\section*{Directed percolation exponents to first order in $\varepsilon=4-d$}

Claim, with $d$ the number of transverse dimensions:
\begin{equation}
\beta=1-\frac{\varepsilon}{6},\qquad \nu_\perp=\frac12+\frac{\varepsilon}{16},\qquad z=2-\frac{\varepsilon}{12},
\label{claim}
\end{equation}
each up to $O(\varepsilon^2)$. Here $\rho\sim|\tau|^{\beta}$ is the stationary density of activity at distance $\tau<0$ from threshold, $\xi\sim|\tau|^{-\nu_\perp}$ the transverse correlation length, and $\xi^z$ the correlation time.

\subsection*{1. From the lattice to the field theory}

Bond directed percolation on the square lattice: time runs along a diagonal, so $d=1$. Each site has two parents in the previous row, and each bond is open with probability $p$, independently. With parent activities $s_1,s_2\in\{0,1\}$ the site becomes active with probability
\begin{equation}
1-(1-ps_1)(1-ps_2)=p(s_1+s_2)-p^2s_1s_2 .
\end{equation}
Replacing $s_i$ by a mean $\rho$ gives $\rho'=2p\rho-p^2\rho^2$: linear growth at rate $2p-1$, quadratic loss. Given one row, the sites of the next are independent, since they use different bonds. A site with no active parent has zero variance, so the noise vanishes where there is no activity.

Premise: near threshold and at large scales, a coarse-grained activity $\psi(\mathbf x,t)\ge0$ obeys the It\^o equation
\begin{equation}
\partial_t\psi=D(\nabla^2-r)\psi-u\psi^2+\eta,\qquad
\langle\eta\eta'\rangle=2u\,\psi\,\delta(\mathbf x-\mathbf x')\delta(t-t').
\label{langevin}
\end{equation}
Equal coefficients are a choice of units: for loss $a\psi^2$ and noise strength $2b\psi$, the substitution $\psi\to\sqrt{b/a}\,\psi$ turns both coefficients into $u=\sqrt{ab}$. Averaging over $\eta$ gives the weight $e^{-S}$ with the Reggeon action
\begin{equation}
S=\int d^dx\,dt\,\Big\{\tilde\psi\,[\partial_t+D(r-\nabla^2)]\psi+u\,\tilde\psi(\psi-\tilde\psi)\psi\Big\}.
\label{action}
\end{equation}

Conventions: $\int_k=\int d^dk/(2\pi)^d$; plane waves $e^{i\mathbf q\cdot\mathbf x-i\omega t}$; the response at equal times is zero; $K=1/(8\pi^2)$ is the area of the unit sphere in four dimensions divided by $(2\pi)^4$.

\subsection*{2. Rapidity reversal}

$S$ is invariant under
\begin{equation}
\psi(\mathbf x,t)\to-\tilde\psi(\mathbf x,-t),\qquad \tilde\psi(\mathbf x,t)\to-\psi(\mathbf x,-t).
\label{rap}
\end{equation}
The derivative term returns after one integration by parts in $t$; the cubic term becomes $(-\psi)(\psi-\tilde\psi)(-\tilde\psi)$, which is the original.

\textbf{Survival.} A small seed is a factor $\tilde\psi(0,0)$. The survival probability per unit seed is
\begin{equation}
P(t)=-\lim_{\kappa\to\infty}\big\langle e^{-\kappa\int d^dx\,\psi(\mathbf x,t)}\,\tilde\psi(0,0)\big\rangle
=\lim_{\kappa\to\infty}\big\langle\psi(0,t)\,e^{\kappa\int d^dx\,\tilde\psi(\mathbf x,0)}\big\rangle ,
\end{equation}
where the second form follows from \eqref{rap} and a shift of time. It is the density at time $t$ after a uniform start at density $\kappa\to\infty$. If that start relaxes to the stationary active state, then $P(\infty)=\rho$. With $P(\infty)\sim|\tau|^{\beta'}$ this gives $\beta'=\beta$.

\textbf{Hyperscaling.} Both fields have the same scaling dimension by \eqref{rap}. It equals $\beta/\nu_\perp$, because $\rho\sim\xi^{-\beta/\nu_\perp}$. At threshold, scale invariance gives
\begin{equation}
\rho(t)\sim P(t)\sim t^{-\delta},\qquad \delta=\frac{\beta}{z\nu_\perp},
\end{equation}
\begin{equation}
N(t)=\int d^dx\,\langle\psi(\mathbf x,t)\tilde\psi(0,0)\rangle\sim t^{\theta},\qquad
\theta=\frac dz-2\delta .
\label{hyper}
\end{equation}
The integral contributes $d/z$, and each field contributes $-\delta$.

\subsection*{3. Route A: renormalised vertex functions}

\textbf{Two-point function.} The cross term of $\frac12S_{\rm int}^2$ is $-u^2(\tilde\psi\psi^2)(\tilde\psi^2\psi)$. The two $\psi$ of the later vertex pair with the two $\tilde\psi$ of the earlier one in 2 ways. With internal momenta $\mathbf q/2\pm\mathbf k$ the time integral gives
\begin{equation}
\Gamma_{1,1}=-i\omega+D(r+q^2)+\frac{u^2}{D}\,I\!\left(r+\frac{q^2}{4}-\frac{i\omega}{2D}\right),\qquad I(s)=\int_k\frac1{k^2+s}.
\label{g11}
\end{equation}

\textbf{Three-point functions.} Take uniform static backgrounds $\tilde\psi=a$, $\psi=b$. The quadratic form of the fluctuations has, up to sign, the determinant $\omega^2+A^2+4u^2ab$ with $A=D(r+k^2)+2u(b-a)$. The absence of equal-time response removes the purely retarded part $\omega^2+A^2$. The one-loop potential is therefore
\begin{align}
U_1&=\frac12\int_k\int\frac{d\omega}{2\pi}\ln\frac{\omega^2+A^2+4u^2ab}{\omega^2+A^2}
=\frac12\int_k\Big(\sqrt{A^2+4u^2ab}-A\Big)\nonumber\\
&=\frac{u^2ab}{D}\,I(r)-\frac{2u^3ab(b-a)}{D^2}\int_k\frac1{(k^2+r)^2}+\dots
\label{pot}
\end{align}
The first term reproduces \eqref{g11} at $q=\omega=0$. The second changes the coupling by the factor
\begin{equation}
1-\frac{2u^2}{D^2}\int_k\frac1{(k^2+r)^2}.
\end{equation}
The combination $ab(b-a)$ shows that both cubic vertices renormalise alike.

\textbf{Poles.} By analytic continuation in $d$,
\begin{equation}
I(s)=\frac{\Gamma(1-d/2)}{(4\pi)^{d/2}}\,s^{d/2-1}=-\frac K\varepsilon\,s+O(\varepsilon^0),\qquad
\int_k\frac1{(k^2+s)^2}=\frac K\varepsilon+O(\varepsilon^0).
\end{equation}
In this scheme $I(0)=0$, so $r$ measures the distance from threshold to this order.

\textbf{Renormalisation.} Let $\mu$ be an inverse length. Bare quantities carry a subscript 0:
\begin{equation}
\psi_0=Z^{1/2}\psi,\quad \tilde\psi_0=Z^{1/2}\tilde\psi,\quad D_0=\frac{Z_D}{Z}D,\quad r_0=\frac{Z_r}{Z_D}r,\quad
\frac{u_0}{D_0}=\frac{Z_u}{Z^{1/2}Z_D}\,g\,\mu^{\varepsilon/2}.
\end{equation}
Put $v=Kg^2$. Cancelling the poles term by term requires
\begin{equation}
Z=1+\frac{v}{2\varepsilon},\qquad Z_D=1+\frac{v}{4\varepsilon},\qquad Z_r=1+\frac{v}{\varepsilon},\qquad Z_u=1+\frac{2v}{\varepsilon}.
\end{equation}
Then $K(u_0/D_0)^2=\mu^\varepsilon v\,Z_u^2/(ZZ_D^2)=\mu^\varepsilon v(1+3v/\varepsilon+\dots)$. The left side does not depend on $\mu$, so
\begin{equation}
\mu\frac{dv}{d\mu}=v(-\varepsilon+3v),\qquad v^*=\frac\varepsilon3 .
\label{flow}
\end{equation}
The slope at $v^*$ is $+\varepsilon$. For $\varepsilon>0$ the coupling therefore tends to $v^*$ as $\mu\to0$.

\textbf{Exponents.} With $\mu\,dv/d\mu=-\varepsilon v$ at leading order in the $Z$ factors,
\begin{equation}
\mu\frac{d\ln D}{d\mu}=-\frac v4,\qquad \mu\frac{d\ln r}{d\mu}=\frac{3v}4,\qquad \mu\frac{d\ln\langle\psi\rangle}{d\mu}=\frac v4 .
\end{equation}
Lower $\mu$ to $\mu\ell$ at $v=v^*$.
\begin{itemize}
\item Length: stop where $|r(\ell)|=(\mu\ell)^2$. Then $|r|\sim\ell^{\,2-3v^*/4}$ and $\xi\sim\ell^{-1}$, so $1/\nu_\perp=2-\varepsilon/4$.
\item Time: $D(\ell)(\mu\ell)^2t=1$ gives $t\sim\ell^{-(2-v^*/4)}$, so $z=2-\varepsilon/12$.
\item Density: $\langle\psi\rangle$ has the dimension $\mu^{d/2}$, so $\langle\psi\rangle\sim\ell^{\,d/2-v^*/4}$.
\end{itemize}
The last line reads
\begin{equation}
\frac{\beta}{\nu_\perp}=2-\frac{7\varepsilon}{12},\qquad
\beta=\left(2-\frac{7\varepsilon}{12}\right)\left(\frac12+\frac\varepsilon{16}\right)=1-\frac\varepsilon6+O(\varepsilon^2).
\end{equation}
This is \eqref{claim}.

\subsection*{4. Route B: moments of the Langevin equation}

No vertex correction and no flow equation is computed here. Two moment equations give the exponents as functions of one coupling, and \eqref{hyper} fixes that coupling. Keep a cutoff $|\mathbf k|<\Lambda$ and define
\begin{equation}
w=K\Lambda^{-\varepsilon}\frac{u^2}{D^2}.
\end{equation}
Assume $w=O(\varepsilon)$ at the value where observables are pure powers. The loop integrals may then be taken in $d=4$, because the change is $O(w\varepsilon)$.

\textbf{Response to a seed.} Let $n_q(t)$ be the mean activity at wavevector $\mathbf q$, linear in the seed, with $n_q(0)=1$. The mean of \eqref{langevin} contains $-u\langle\psi^2\rangle_q$. To leading order, noise of strength $2un_q(s)$ creates pairs at time $s$, which decay with the two linear rates:
\begin{equation}
\dot n_q=-D(q^2+r)n_q-2u^2\int_0^tds\,n_q(s)\int_k e^{-2D(k^2+r+q^2/4)(t-s)} .
\end{equation}
The Laplace transform, with variable $\sigma$, gives
\begin{equation}
\frac1{\hat n_q(\sigma)}=\sigma+D(q^2+r)+\frac{u^2}{D}\int_k\frac1{k^2+r+q^2/4+\sigma/2D}.
\end{equation}
The threshold is where this vanishes at $q=\sigma=0$. To this order
\begin{equation}
r_c=-\frac{u^2}{D^2}\int_k\frac1{k^2}<0 .
\label{rc}
\end{equation}
Set $\tau=r-r_c$ and replace $r$ by $\tau$ inside the loop, a change of higher order in $w$. Use
\begin{equation}
\int_k\left[\frac1{k^2+m}-\frac1{k^2}\right]=-\frac{Km}2\ln\left(1+\frac{\Lambda^2}m\right),\qquad m=\tau+\frac{q^2}4+\frac{\sigma}{2D}.
\label{log}
\end{equation}
For $m\ll\Lambda^2$, with one variable nonzero at a time:
\begin{align}
\sigma\left[1-\tfrac w4\ln\tfrac{2D\Lambda^2}{\sigma}\right]&\sim\sigma^{1+w/4},\\
Dq^2\left[1-\tfrac w8\ln\tfrac{4\Lambda^2}{q^2}\right]&\sim q^{2+w/4},\\
D\tau\left[1-\tfrac w2\ln\tfrac{\Lambda^2}{\tau}\right]&\sim\tau^{1+w/2}.
\end{align}
The first line inverts to $N(t)=n_0(t)\sim t^{w/4}$, so $\theta=w/4$. Scaling requires all three powers to be comparable when $\sigma\sim q^z$ and $\tau\sim q^{1/\nu_\perp}$:
\begin{equation}
z=\frac{2+w/4}{1+w/4}=2-\frac w4+\dots,\qquad
\frac1{\nu_\perp}=\frac{2+w/4}{1+w/2}=2-\frac{3w}4+\dots
\end{equation}

\textbf{Stationary density.} In the active phase write $\psi=\rho+\phi$. A mode $\phi_k$ decays at the rate $D(k^2+r)+2u\rho$ and is driven by noise of strength $2u\rho$. Its variance is the strength divided by twice the rate. The mean of \eqref{langevin}, divided by $-\rho$, becomes
\begin{equation}
0=Dr+u\rho+\frac{u^2}D\int_k\frac1{k^2+r+2u\rho/D}.
\end{equation}
At zeroth order $u\rho=D|\tau|$, so the mass in the loop is $\tau+2u\rho/D=|\tau|$. Subtracting the threshold with \eqref{rc} and \eqref{log},
\begin{equation}
\frac{u\rho}D=|\tau|\left[1+\frac w2\ln\frac{\Lambda^2}{|\tau|}\right]\sim|\tau|^{1-w/2},\qquad \beta=1-\frac w2 .
\end{equation}

\textbf{Fixing the coupling.} Multiply \eqref{hyper} by $z$, which gives $\theta z=d-2\beta/\nu_\perp$, and insert the three results to first order:
\begin{equation}
\frac w2=4-\varepsilon-2\left(2-\frac{7w}4\right)=-\varepsilon+\frac{7w}2
\quad\Longrightarrow\quad w=\frac\varepsilon3 .
\end{equation}
Substitution gives $\beta=1-\varepsilon/6$, $1/\nu_\perp=2-\varepsilon/4$ and $z=2-\varepsilon/12$, again \eqref{claim}. It also gives
\begin{equation}
\delta=1-\frac\varepsilon4,\qquad \theta=\frac\varepsilon{12}.
\label{dt}
\end{equation}

\subsection*{5. The square lattice}

The given threshold is $p_c=0.6447$. The mean-field map of section 1 becomes active at $p=1/2$. Its linear coefficient $1-2p$ plays the part of $r$, and at $p_c$ it equals $-0.289$. The sign agrees with \eqref{rc}: fluctuations move the threshold into the region that mean-field theory calls active.

Here $d=1$ and $\varepsilon=3$. The first-order forms \eqref{claim}, cut off after the linear term, give
\begin{equation}
\beta=0.500,\qquad\nu_\perp=0.688,\qquad z=1.75.
\end{equation}
The derived exponents depend on how the cut is made:
\begin{center}
\begin{tabular}{lcc}
 & $\delta$ & $\theta$\\
linear forms \eqref{dt} & $0.250$ & $0.250$\\
$\beta/(z\nu_\perp)$ and $d/z-2\delta$ from the values above & $0.416$ & $-0.260$
\end{tabular}
\end{center}
The two rows agree to first order in $\varepsilon$ and differ from second order on. At $\varepsilon=3$ they disagree even in the sign of $\theta$. These numbers are thus values of a truncated series, and the expansion to this order does not fix the exponents of the lattice.

The exponent $\theta$ is plotted against $\varepsilon=4-d$, once in its linear form and once as $d/z-2\beta/(z\nu_\perp)$ with the truncated forms \eqref{claim} inserted. The curves leave $\varepsilon=0$ with a common tangent, but the second soon bends down and changes sign at $\varepsilon=4/3$, well before the square lattice at $\varepsilon=3$.

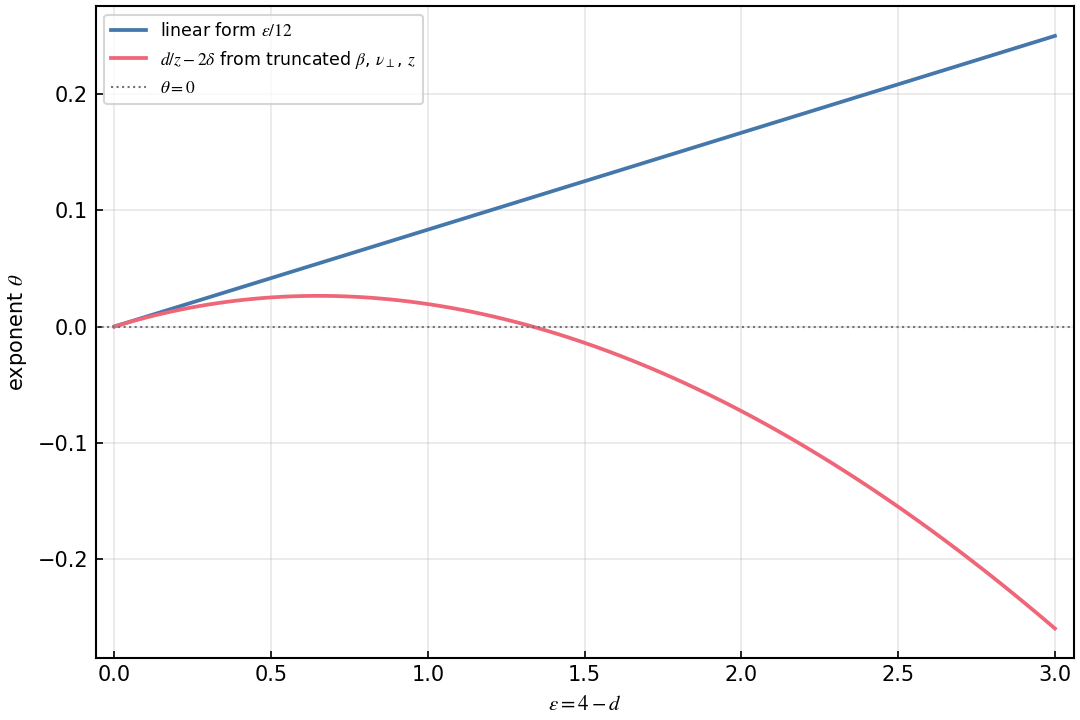

As an exercise in the truncated forms, take $p=0.65$ and $p=0.66$, with $|\tau|\propto p-p_c$. The distance from threshold grows by the factor $2.89$, the density by $1.70$, and the correlation length shrinks by $2.07$.

\subsection*{6. What each route assumes}

\textbf{Both routes.} The large-scale behaviour is that of \eqref{langevin} with white noise, isotropic diffusion and no further relevant term. Quantities are expanded to first order in $\varepsilon>0$.

\textbf{Route A.} The poles in $\varepsilon$ can be absorbed in $Z$, $Z_D$, $Z_r$ and $Z_u$; the long-distance theory is governed by the zero $v^*$ of \eqref{flow}; the scaling function of the density is finite and nonzero at the stopping point. Rapidity reversal lets one factor $Z$ serve both fields and one $Z_u$ both vertices. Hyperscaling is not an input for \eqref{claim}.

\textbf{Route B.} Scaling with pure powers is assumed, together with a coupling $w=O(\varepsilon)$ at which the logarithms are the first terms of those powers. Hyperscaling \eqref{hyper}, and through it rapidity reversal, is an input that replaces the vertex correction. The moment equations are closed at order $u^2$.